# Choosing the tension of a pressure-sensing membrane

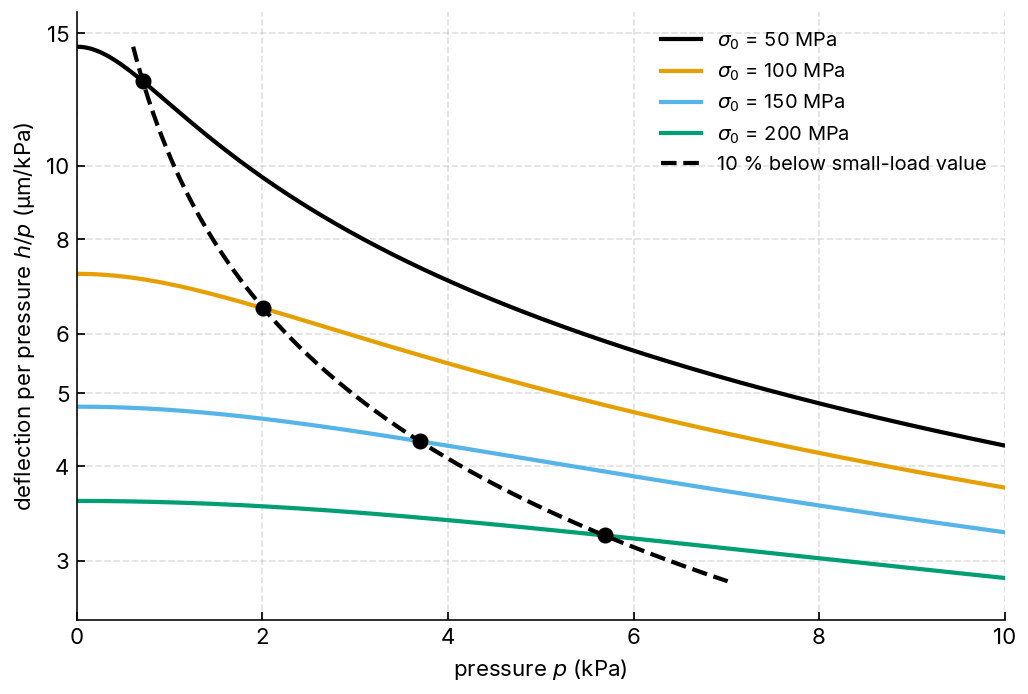

A copper film, 1 µm thick, spans a long window 2.4 mm wide in a silicon frame. How much residual stress $\sigma_0$ should it have if its sensitivity, deflection $h$ per pressure $p$, may fall by at most 10 % over the working pressure range?

**Derivation.** For an elastic film without bending stiffness,

$$p = Ah + Bh^3 .$$

The first term comes from the tension already present, so $A\propto\sigma_0$. The second comes from stretching, and $B$ does not depend on $\sigma_0$. Hence

$$\frac{h}{p}=\frac{1}{A+Bh^2},$$

which starts at $1/A$ and has lost 10 % when $Bh^2=A/9$. Inserting this $h$ gives the limiting pressure

$$p_{10}=\frac{10}{9}Ah=\frac{10}{27}\,\frac{A^{3/2}}{B^{1/2}}\;\propto\;\sigma_0^{3/2}.$$

Doubling the stress halves the initial sensitivity but extends the range 2.8 times.

**Test.** From 50 to 200 MPa, $p_{10}$ should grow by $4^{3/2}=8$. The dot on the teal curve lies at about 5.7 kPa, so the dot on the black curve should lie near 0.7 kPa. Check it on the pressure axis.

**Choice.** Suppose the range is 0 to 1 kPa. The black curve reaches its dot too early; the orange one has range to spare. Scaling from the orange dot at 2.0 kPa,

$$\sigma_0 = 100\ \text{MPa}\times(1/2.0)^{2/3}\approx 63\ \text{MPa}.$$

To find what this gains, read the dashed curve at 1 kPa and divide by 0.9. The resulting initial sensitivity is about 1.6 times that of the orange curve.

This is the stress needed at the operating temperature, which must be held steady. Heating relaxes copper on silicon by roughly 2.6 MPa/K, so 5 K of warming would turn a 63 MPa film into the black curve, whose initial sensitivity is about a quarter higher. If the sensor always runs 5 K warmer than the room where the film's stress is measured, aim for 76 MPa in that room and calibrate the sensor at its running temperature.

For ranges of several kPa, check the clamped edges first: they may yield, which these curves leave out.